Dear Marta,

The conductivity of a long rectangular line whose walls scatter diffusely follows from one integral over electron paths. With A = ab the cross-section, σ₀ the bulk conductivity and λ the bulk mean free path,

σ/σ₀ = (3/(4πA)) ∫dA ∫dΩ cos²θ [1 − exp(−L/λ)].   (1)

Here θ is the angle between the electron's velocity and the line axis. L is the distance from the point considered back to the wall, measured in three dimensions against the velocity. Below I derive (1), reduce its four integrals to two, and put in the dimensions of your line.

PREMISES AND CONVENTIONS

The line runs along z and fills 0 < x < a, 0 < y < b. Electrons have charge −e with e > 0, energy ε = ħ²k²/(2m) and velocity v = ħk/m. A static field E points along z, and there is no magnetic field. Since the field is curl-free and nothing varies along z, E has the same value across the whole section.

Scattering inside the metal is described by a relaxation time τ, which depends on energy alone. The electrons are degenerate: −∂f₀/∂ε is replaced by δ(ε − εF), where f₀ is the Fermi function and εF the Fermi energy. The response is linear in E.

The walls are elastic and fully diffuse. An electron leaves the wall with its energy unchanged and with no memory of its direction of arrival, and as many electrons leave each wall point as arrive there, at each energy.

STEP 1: THE EQUATION ALONG A PATH

Write the distribution as f = f₀ + g. To first order in E, the steady Boltzmann equation reads

v·∇g − eE v_z ∂f₀/∂ε = −g/τ.

The field term uses ∇ₖf₀ = ħv ∂f₀/∂ε and the force −eE. If g does not depend on position, the solution is the bulk one,

g_b = eEτ v_z ∂f₀/∂ε.

Now fix a point r and a velocity with unit vector u = v/|v|. Go backward along the path by a distance s, and call the distribution found there G(s) = g(r − su, k). Then dG/ds = −u·∇g. Division of the Boltzmann equation by |v|, with λ = |v|τ, gives

dG/ds = (G − g_b)/λ.

Since g_b is constant along the path,

G(s) − g_b = [G(0) − g_b] exp(s/λ).

STEP 2: THE WALL

The path meets the wall at s = L. Because the wall is diffuse, the value there is the same for all outgoing directions. Call it C; it may depend on the wall point and on energy. Setting G(L) = C gives

g(r, k) = g_b [1 − exp(−L/λ)] + C exp(−L/λ).

The balance of arriving and leaving electrons fixes C. The first term is odd in cosθ, because g_b is odd and L is unchanged when cosθ changes sign. It therefore brings no net number of electrons to the wall. What remains is the condition that C at a wall point equals the flux-weighted average of C exp(−L/λ) over the paths arriving there.

At every wall point a fixed share of these paths is at least min(a, b)/2 long, namely those whose projection on the cross-section leans by up to π/4 from the wall normal toward the farther corner. Hence the average of exp(−L/λ) is at most some number q < 1, the same for all wall points. The largest |C| is then at most q times itself, so C = 0. The distribution is

g(r, k) = g_b [1 − exp(−L/λ)].   (2)

It is odd in cosθ, so its integral over k vanishes at every point. No charge builds up, no transverse field is needed, and relaxation toward f₀ conserves the local number of electrons.

STEP 3: THE CURRENT

With two spin states, the current density along z is

j(r) = −(2e/(2π)³) ∫d³k v_z g.

Insert (2), write v_z = |v| cosθ and d³k = k² dk dΩ, and use dk = dε/(ħ|v|). The delta function places everything on the Fermi sphere, with radius kF and speed vF, so that λ = vFτ from here on:

j(r) = E (e²τ kF² vF/(4π³ħ)) ∫dΩ cos²θ [1 − exp(−L/λ)].

In the bulk L → ∞, and the angular integral is 4π/3. This gives

σ₀ = e² kF² λ/(3π²ħ),   (3)

which equals ne²τ/m with n = kF³/(3π²). In terms of σ₀, the factor in front of the integral is 3σ₀/(4π). The line's conductivity σ is the average of j/E over the cross-section, and that average is (1).

One consequence concerns the purity of the metal. By (3), σ₀/λ depends on the Fermi sphere alone. The line's conductivity therefore varies with λ through λ[1 − exp(−L/λ)], whose derivative with respect to λ is 1 − (1 + L/λ) exp(−L/λ). This is positive for every L > 0. At a fixed Fermi sphere, a longer bulk mean free path lowers the resistivity of the line even though its walls are fully diffuse.

STEP 4: THE INTEGRAL OVER THE CROSS-SECTION

Let φ be the azimuth of the velocity in the xy plane. Reflections in x, y and z map the line onto itself, so the eight octants of direction contribute equally. I take 0 < θ < π/2 and 0 < φ < π/2 and multiply by 8.

Let ρ = L sinθ be the backward distance projected on the cross-section, and let ℓ = λ sinθ. Then L/λ = ρ/ℓ, and

1 − exp(−ρ/ℓ) = ∫₀^ρ dt exp(−t/ℓ)/ℓ.

Integrate this over the cross-section and exchange the order of integration. Each t then enters with the area of those points for which ρ > t. A point belongs to that area when a backward step of projected length t keeps it inside the rectangle, that is, when x > t cosφ and y > t sinφ. The area is (a − t cosφ)(b − t sinφ), up to the largest possible step t_m = min(a/cosφ, b/sinφ). So

∫dA [1 − exp(−L/λ)] = ∫₀^t_m dt (exp(−t/ℓ)/ℓ) (a − t cosφ)(b − t sinφ).

The right-hand side contains the integrals of exp(−w), w exp(−w) and w² exp(−w) from 0 to T, where w = t/ℓ and T = t_m/ℓ. They are

1 − exp(−T),
1 − (1 + T) exp(−T),
2 − (2 + 2T + T²) exp(−T).

With α = a/λ and β = b/λ, division by ab gives the average over the cross-section for one direction:

M(θ, φ) = 1 − exp(−T)
 − sinθ (cosφ/α + sinφ/β) [1 − (1 + T) exp(−T)]
 + (sin²θ sinφ cosφ/(αβ)) [2 − (2 + 2T + T²) exp(−T)],

T = min(α/cosφ, β/sinφ)/sinθ.

Since 8 · 3/(4π) = 6/π, equation (1) becomes

σ/σ₀ = (6/π) ∫₀^(π/2) dθ sinθ cos²θ ∫₀^(π/2) dφ M(θ, φ).   (4)

No further assumption has entered. The ratio depends on the two numbers a/λ and b/λ.

STEP 5: A THICK LINE

Equation (4) can be checked by hand when both sides are much longer than λ. Since t_m ≥ min(a, b) and sinθ ≤ 1, T is at least min(a, b)/λ. All terms with exp(−T) then vanish exponentially, apart from powers of T, as min(a, b)/λ grows. Without them,

M → 1 − sinθ (cosφ/α + sinφ/β) + 2 sin²θ sinφ cosφ/(αβ).

The φ integrals of the three terms are π/2, sinθ (1/α + 1/β) and sin²θ/(αβ). The remaining θ integrals are

∫ sinθ cos²θ dθ = 1/3,
∫ sin²θ cos²θ dθ = π/16,
∫ sin³θ cos²θ dθ = 2/15,

each from 0 to π/2. Therefore

σ/σ₀ → 1 − (3λ/8)(1/a + 1/b) + 4λ²/(5πab).   (5)

The second term equals −(3λ/16) times perimeter over area: it is the loss at the four walls, each counted separately. The third term is positive. It corrects for points near a corner, where the separate losses at two walls would otherwise be counted in full.

The thick-line formula (5) turns upward at λ = 44 nm, while the full result (4) keeps falling. Both are plotted as σ/σ₀ against the bulk mean free path, with the sides held at those of your line, a = 20 nm and b = 40 nm. Where λ is much shorter than both sides, the two curves coincide.

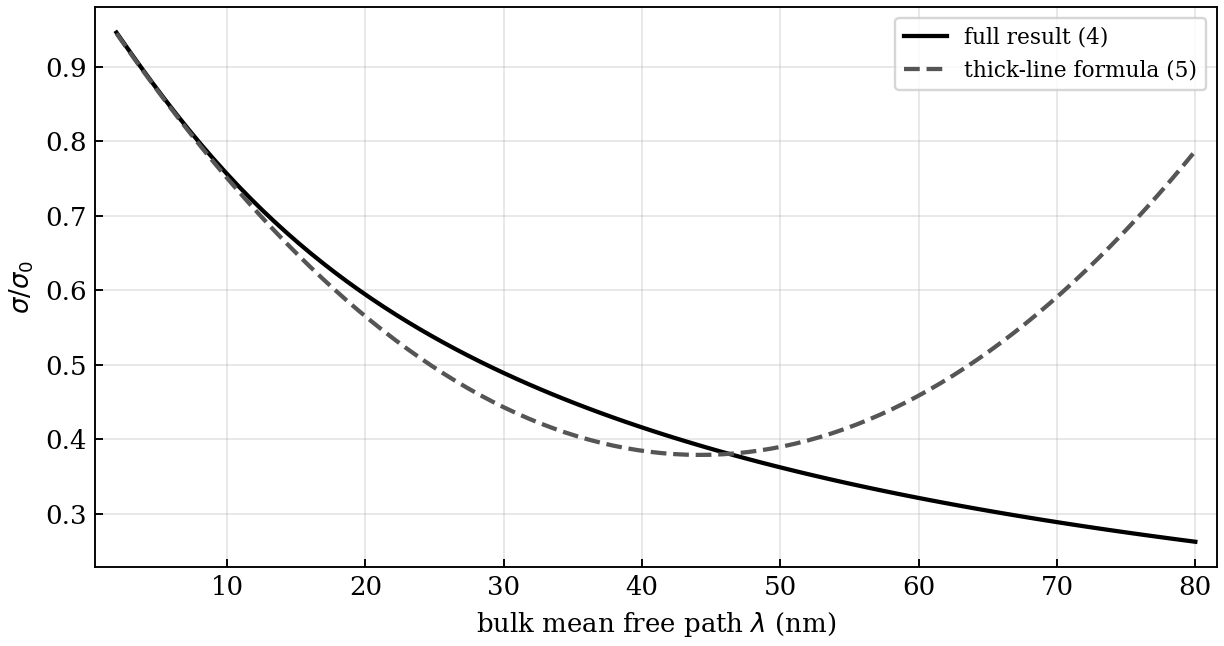

STEP 6: YOUR LINE

Take a model metal line with a = 20 nm and b = 40 nm at 300 K. I assume a bulk mean free path λ = 40 nm at this temperature, a Fermi energy εF = 7 eV and the free-electron mass. The numbers below belong to this model.

The ratio kB T/εF is 0.0037; the delta function in the premises sets it to zero. The Fermi wavevector is kF = √(2mεF)/ħ = 13.6 nm⁻¹, and (3) gives the bulk resistivity

ρ₀ = 1/σ₀ = 16.6 Ω nm.

(One Ω nm is the same as one nΩ m.)

The scaled sides are α = 0.500 and β = 1. Numerical integration of (4) gives

σ/σ₀ = 0.415.

The resistivity of the line is thus

ρ = ρ₀/(σ/σ₀) = 39.9 Ω nm,

which is 2.41 times the bulk value. A segment of length 1000 nm has the resistance

R = ρ · length/(ab) = 49.9 Ω,

whereas the same segment with the bulk resistivity would have 20.7 Ω. In this model the difference, 29.2 Ω, is due entirely to the diffuse walls.

Yours,
Henrik